Exchange coupling of a phosphorus donor pair in silicon

Problem

Two phosphorus donors A and B lie in silicon at z = −R/2 and z = +R/2, with R = 12 nm. Each is modelled as a fixed core of charge +e carrying one orbital, and the pair holds two electrons. The host is a uniform dielectric of static relative permittivity ε_r = 11.7 (compiled value for 300 K, Ioffe Institute). Each orbital is a 1s envelope (πa³)^(−1/2) exp(−r/a) with an assumed radius a = 2 nm, and the hopping energy between the orbitals has the assumed value t = 1 meV. A uniform field F = 1.5 mV/nm inside the silicon, pointing from A to B, can be switched on; a and t are taken to be independent of it. Since a and t are assumed, the numerical results are those of this model of the pair.

The orbitals are treated as orthonormal, and two-electron integrals that contain the overlap density of A and B are set to zero. This defines the Pariser–Parr–Pople (PPP) Hamiltonian H = H₀ + T, with

H₀ = (Δ/2)(n_B − n_A) + U(n_A↑ n_A↓ + n_B↑ n_B↓) + V(n_A − 1)(n_B − 1),

T = −t Σ_σ (c†_Aσ c_Bσ + c†_Bσ c_Aσ).   (1)

Here c†_iσ creates an electron of spin σ on donor i, n_iσ = c†_iσ c_iσ, and n_i = n_i↑ + n_i↓. The site-energy difference Δ is produced by the field. U and V are the Coulomb energies of two 1s charge clouds on the same donor and on different donors. The last term of H₀ gives the same magnitude V to the repulsion of electrons on different donors, the attraction of an electron to the other core, and the repulsion of the cores. Setting V = 0 gives the Hubbard model. Spins s_i are measured in units of ħ.

(a) Find U, V, Δ and the energies of the neutral and ionic determinants.

(b) Eliminate the ionic determinants to second order in t. Show that the neutral ones obey a Heisenberg Hamiltonian, find its coupling J, and extend the result to any number of donors with one electron per donor.

(c) Bound the error of J. Evaluate J and its error for the Hubbard model at zero field and for the PPP model without and with the field.

(d) Find the electron population that the field transfers to A in the ground state, and the largest field for which the bound on the relative error of J does not exceed 0.05.

(e) Find the time in which the coupling interchanges two opposite spins.

Solution

(a) Parameters and determinants

The scale of the Coulomb energies is

E₀ = e²/(4πε₀ε_r a) = 1440 meV nm/(11.7 × 2 nm) = 61.54 meV.

With the wave number q in units of 1/a, the Fourier transform of the normalised 1s density is

f(q) = ∫₀^∞ 4u² exp(−2u) [sin(qu)/(qu)] du = (1 + q²/4)^(−2),

where u = r/a. The Coulomb kernel has the transform 4π/q². After the angular integration, two clouds whose centres are a distance ρa apart have the interaction energy

W(ρ) = (2E₀/π) ∫₀^∞ (1 + q²/4)^(−4) [sin(qρ)/(qρ)] dq.   (2)

At ρ = 0 the integral equals 5π/16, so

U = W(0) = 5E₀/8 = 38.46 meV.

For ρ > 0, extend the even integrand to the whole real axis, write sin(qρ) as the imaginary part of exp(iqρ), and close the contour in the upper half-plane. Half the residue at q = 0 gives the point-charge term, and the fourth-order pole at q = 2i gives the rest:

W(ρ) = E₀ [1/ρ − exp(−2ρ)(1/ρ + 11/8 + 3ρ/4 + ρ²/6)].   (3)

At ρ = R/a = 6.0 this gives V = 10.25 meV. An electron has the potential energy eFz in the field, so A is the lower site and

Δ = eFR = e × 1.5 mV/nm × 12 nm = 18 meV.

Two electrons in four spin orbitals form six determinants. Four are neutral, with n_A = n_B = 1, and have zero energy under H₀. Two of these, c†_A↑ c†_B↑|0⟩ and c†_A↓ c†_B↓|0⟩, are annihilated by T because of the Pauli principle, so they are eigenstates of H with energy zero. The four determinants with zero spin projection are ordered as follows:

|1⟩ = c†_A↑ c†_B↓|0⟩,   |2⟩ = c†_A↓ c†_B↑|0⟩   (neutral),

|3⟩ = c†_A↑ c†_A↓|0⟩,   |4⟩ = c†_B↑ c†_B↓|0⟩   (ionic).

In both ionic determinants (n_A − 1)(n_B − 1) = −1. Their energies under H₀ are therefore K − Δ for |3⟩, the structure A⁻B⁺, and K + Δ for |4⟩, the structure A⁺B⁻, where

K = U − V = 28.21 meV.

With the field on, these energies are 10.21 meV and 46.21 meV. The elimination below takes 0 ≤ Δ < K as a premise, which these data satisfy.

(b) Elimination of the ionic determinants

An operator c†_iσ c_jσ replaces c†_jσ by c†_iσ at the same position in a product of creation operators. Hence T|1⟩ = −t(|3⟩ + |4⟩). Acting on |2⟩, it produces the ionic products with the down spin first, and reordering changes the sign: T|2⟩ = +t(|3⟩ + |4⟩). For a state Σ x_k|k⟩ of energy E, the Schrödinger equation reads

−t(x₃ + x₄) = E x₁,
+t(x₃ + x₄) = E x₂,
−t(x₁ − x₂) + (K − Δ)x₃ = E x₃,
−t(x₁ − x₂) + (K + Δ)x₄ = E x₄.   (4)

For E < K − Δ the last two equations give the ionic amplitudes in terms of the neutral ones:

x₃ = t(x₁ − x₂)/(K − Δ − E),   x₄ = t(x₁ − x₂)/(K + Δ − E).   (5)

Substitution into the first two leaves a problem in the neutral space,

−t² g(E)(x₁ − x₂) = E x₁,   +t² g(E)(x₁ − x₂) = E x₂,   (6)

with g(E) = 1/(K − Δ − E) + 1/(K + Δ − E).

The eigenvalues that tend to zero with t are of order t² or zero, so replacing g(E) by g(0) changes them at order t⁴. To second order, the effective Hamiltonian on |1⟩ and |2⟩ thus has the diagonal elements α = −J/2 and the off-diagonal elements +J/2, where

J = 2t² g(0) = 2t² [1/(K − Δ) + 1/(K + Δ)] = 4t²K/(K² − Δ²).   (7)

Now write s_A·s_B = s_A^z s_B^z + (s_A⁺ s_B⁻ + s_A⁻ s_B⁺)/2. On |1⟩ = |↑↓⟩ and |2⟩ = |↓↑⟩, the operator s_A·s_B − 1/4 has diagonal elements −1/2 and off-diagonal elements +1/2. It annihilates |↑↑⟩ and |↓↓⟩. On all four neutral determinants, therefore,

H_eff = J (s_A·s_B − 1/4).   (8)

The triplet has s_A·s_B = 1/4 and stays at zero energy. The covalent valence bond singlet |S⟩ = (|1⟩ − |2⟩)/√2 has s_A·s_B = −3/4 and energy −J. Since J > 0, the singlet is the ground state and J is the singlet–triplet splitting to second order. Equation (7) contains three special cases:

Hubbard pair with equal sites: J = 4t²/U and α = −2t²/U.
PPP pair with equal sites: J = 4t²/(U − V).
Hubbard pair with unequal sites: J = 4t²U/(U² − Δ²).

For more donors, take site energies ε_i, real hopping energies t_ij and an interaction V_ij(n_i − 1)(n_j − 1) for each pair. Suppose that all ionic determinants lie above the neutral ones by energies large compared with the t_ij, and measure energies from the common neutral level. Let P project onto the neutral determinants and let Q = 1 − P. Every hop out of a neutral determinant makes it ionic, so PTP = 0, and second-order degenerate perturbation theory gives

H_eff = −PTQ (QH₀Q)^(−1) QTP.

A hop from i to j empties i and fills j. All other donors stay neutral and drop out of the intersite interaction, so the intermediate energy is D_ij = U − V_ij + ε_j − ε_i. A single further hop restores neutrality if it carries an electron from j back to i, and any other hop is removed by P. Thus

H_eff = −Σ_(i≠j) (t_ij²/D_ij) Σ_σσ′ P c†_iσ′ c_jσ′ c†_jσ c_iσ P.

Insert c_jσ′ c†_jσ = δ_σσ′ − c†_jσ c_jσ′. The first term of the spin sum gives n_i = 1. The second gives minus the operator that interchanges the spins on i and j, which is 2s_i·s_j + 1/2. The spin sum is therefore −2(s_i·s_j − 1/4), and adding the two directions of each hop gives the Heisenberg valence bond Hamiltonian

H_eff = Σ_(i<j) J_ij (s_i·s_j − 1/4),   J_ij = 2t_ij² (1/D_ij + 1/D_ji).   (9)

For two donors this reduces to (7) and (8).

(c) Error bound and values

Equations (6) still contain all orders in t. For x₁ = x₂ they give E = 0, the third triplet state. For x₁ = −x₂ they give E = −2t² g(E). The splitting J_f = −E of the full two-site model therefore solves

J_f = G(J_f),   G(y) = 2t² [1/(K − Δ + y) + 1/(K + Δ + y)].   (10)

For y ≥ 0 the function G is positive, decreasing and convex, with G(0) = J. There is consequently one positive root, and it lies below J. The slope of G at y = 0 is −w, where

w = 2t² [1/(K − Δ)² + 1/(K + Δ)²] = 4t²(K² + Δ²)/(K² − Δ²)².   (11)

A convex function lies above its tangent, so J_f > J − wJ_f. The two inequalities combine to

0 < (J − J_f)/J_f < w.   (12)

Putting x₁ = −x₂ = 1/√2 and E = 0 in (5) gives x₃² + x₄² = w. The bound on the relative error is thus the weight of the ionic structures in the singlet, taken to second order. Since w ≤ 4t²/(K − Δ)², the condition t ≪ K − Δ makes the error small.

The three requested couplings follow from (7). For the Hubbard model at zero field,

J = 4 × (1 meV)²/(38.46 meV) = 0.1040 meV.

For the PPP model at zero field,

J = 4 × (1 meV)²/(28.21 meV) = 0.1418 meV.

For the PPP model in the field,

J = 4 × (1 meV)² × 28.21 meV/[(28.21 meV)² − (18 meV)²] = 0.2392 meV.

At Δ = 0, equation (10) is the quadratic J_f(K + J_f) = 4t², whose positive root is

J_f = [√(K² + 16t²) − K]/2,

with K = U in the Hubbard case. With the field on, (10) is solved numerically. The results are:

Model | J (meV) | J_f (meV) | (J − J_f)/J_f | w
Hubbard, zero field | 0.1040 | 0.1037 | 0.002697 | 0.002704
PPP, zero field | 0.1418 | 0.1411 | 0.005002 | 0.005027
PPP, field on | 0.2392 | 0.2346 | 0.01969 | 0.02013

Each row obeys (12). The attraction between the two ions lowers the ionic energy from U to U − V and raises J by the factor U/K = 1.36. The field raises it by a further factor K²/(K² − Δ²) = 1.69, because the gain in (7) from lowering A⁻B⁺ exceeds the loss from raising A⁺B⁻.

(d) Charge transfer and field range

The population of A is 1 in the neutral determinants, 2 in |3⟩ and 0 in |4⟩. For a normalised state, the excess population is therefore δ = ⟨n_A⟩ − 1 = x₃² − x₄². For the singlet, to second order,

δ = 2t² [1/(K − Δ)² − 1/(K + Δ)²] = 8t²KΔ/(K² − Δ²)² = 0.0183.   (13)

Differentiating (7) shows that δ = ∂J/∂Δ. This is the Hellmann–Feynman theorem for the level −J, since ∂H/∂Δ = (n_B − n_A)/2 = 1 − n_A for two electrons. Using E = −J_f in (5) and normalising the state gives δ = 0.0171 for the full two-site model. The triplet has x₃ = x₄ = 0 and acquires no excess population.

By (11), w increases with Δ for 0 ≤ Δ < K, so the largest admissible field is the one at which w reaches w_max = 0.05. Define ξ = Δ²/K² and η = 4t²/(K² w_max) = 0.101. The condition w = w_max becomes (1 − ξ)² = η(1 + ξ), and its root below 1 is

ξ = [2 + η − √(η² + 8η)]/2 = 0.599.

Hence Δ_max = K√ξ = 21.8 meV and

F_max = Δ_max/(eR) = 21.8 mV/(12 nm) = 1.82 mV/nm.

The given field lies below this limit. Between zero field and F_max, the coupling rises from 0.142 meV to 0.354 meV.

At Δ = K, reached for F = 2.35 mV/nm, the structure A⁻B⁺ is degenerate with the neutral determinants and (7) diverges. Equation (10) still has a finite positive root there, J_f = 1.43 meV, so the divergence is a property of the expansion in t.

The plot below shows the second-order coupling J of (7), the full splitting J_f of (10) and the lower bound J/(1 + w) that follows from (12) as functions of the field, for the PPP pair with R = 12 nm, a = 2 nm and t = 1 meV. All three rise with the field, and up to F_max = 1.82 mV/nm they stay close together. Beyond it they separate as A⁻B⁺ approaches the neutral level: J increasingly overestimates the splitting, while J_f remains just above the lower bound.

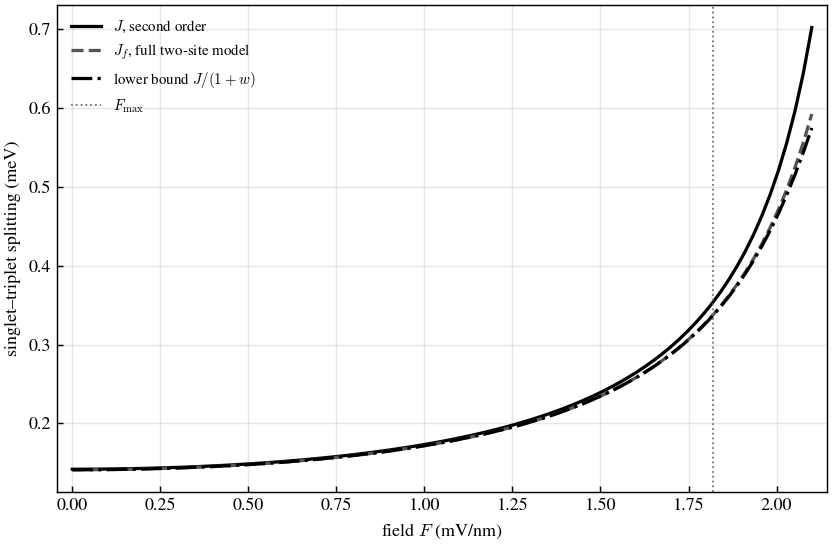

(e) Interchange of the spins

Let the pair evolve under (8) at constant field, starting from |↑↓⟩ = (|T₀⟩ + |S⟩)/√2, where |T₀⟩ = (|1⟩ + |2⟩)/√2 is the triplet state with zero spin projection. After a time τ the state is

|ψ(τ)⟩ = [|T₀⟩ + exp(iJτ/ħ)|S⟩]/√2.

Its amplitude on |↓↑⟩ is [1 − exp(iJτ/ħ)]/2, so the probability that the spins have been interchanged is sin²(Jτ/2ħ). This first reaches 1 at τ = πħ/J. With ħ = 0.6582 meV ps, the PPP pair at zero field needs

τ = π × 0.6582 meV ps/(0.1418 meV) = 14.6 ps,

and in the field of 1.5 mV/nm it needs

τ = π × 0.6582 meV ps/(0.2392 meV) = 8.65 ps.